An island fed by a closed vapour can stop growing without dissolving. How firmly is it held? Consider a circular, one-atom-high island at 600 K, fed by $N=1000$ ideal-gas atoms at fixed volume, initially at twice the equilibrium pressure. The model parameters describe no named material: edge free energy $\beta=0.5$ eV/nm and area per atom $a=0.08$ nm².

Read the atom numbers at the two red squares, and note which curve is on top between them.

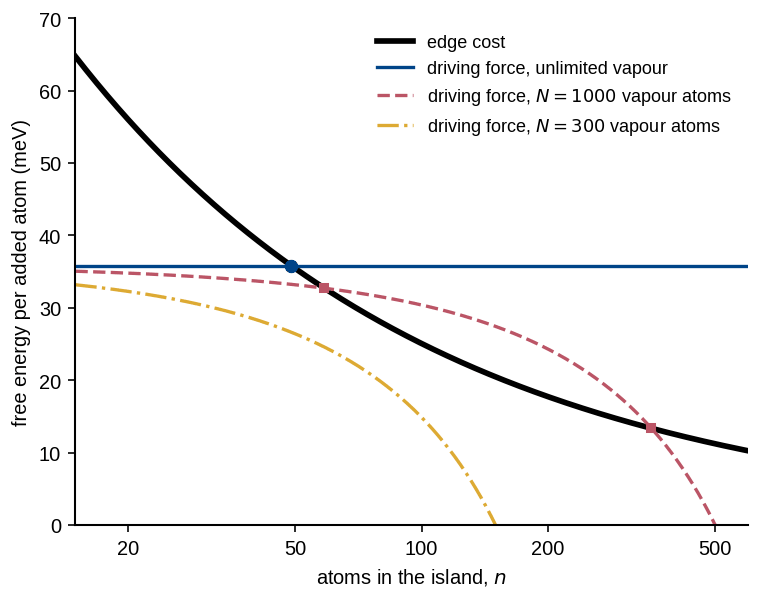

I read $n_1=59\pm2$ and $n_2=350\pm10$. The vertical gap, edge cost minus driving force, is the slope $dG/dn$ of the work of formation. Its sign changes make $n_1$ a maximum of $G$ and $n_2$ a minimum. Integrating from the bare terrace gives

$$G(n)=2\beta\sqrt{\pi a n}-kT\left[n\ln 2-n-(N-n)\ln\left(1-\frac nN\right)\right].$$

With $kT=0.0517$ eV, $G(n_1)=1.83$ eV and $G(n_2)=0.46$ eV. The barrier against dissolution is therefore

$$W=G(n_1)-G(n_2)\approx1.37\ \text{eV}\approx27\,kT.$$

Reading errors enter only at second order, because $G$ is stationary at both squares. With the local curvatures, $\tfrac12|G''|(\delta n)^2$ is below 1 meV at $n_1$ and about 3 meV at $n_2$. Both errors make $W$ too small, by at most about 4 meV in total.

The island persists because losing atoms refills the vapour: near $n_2$, the driving force recovers faster than the edge cost rises. Yet $G(n_2)$ is positive. At a fixed place, the island is metastable, with the bare terrace and full vapour lower in free energy. Freedom to form at several thousand places could offset that difference.

For $N=300$, follow the yellow curve against the black one: their relation settles whether there is any $W$ to calculate.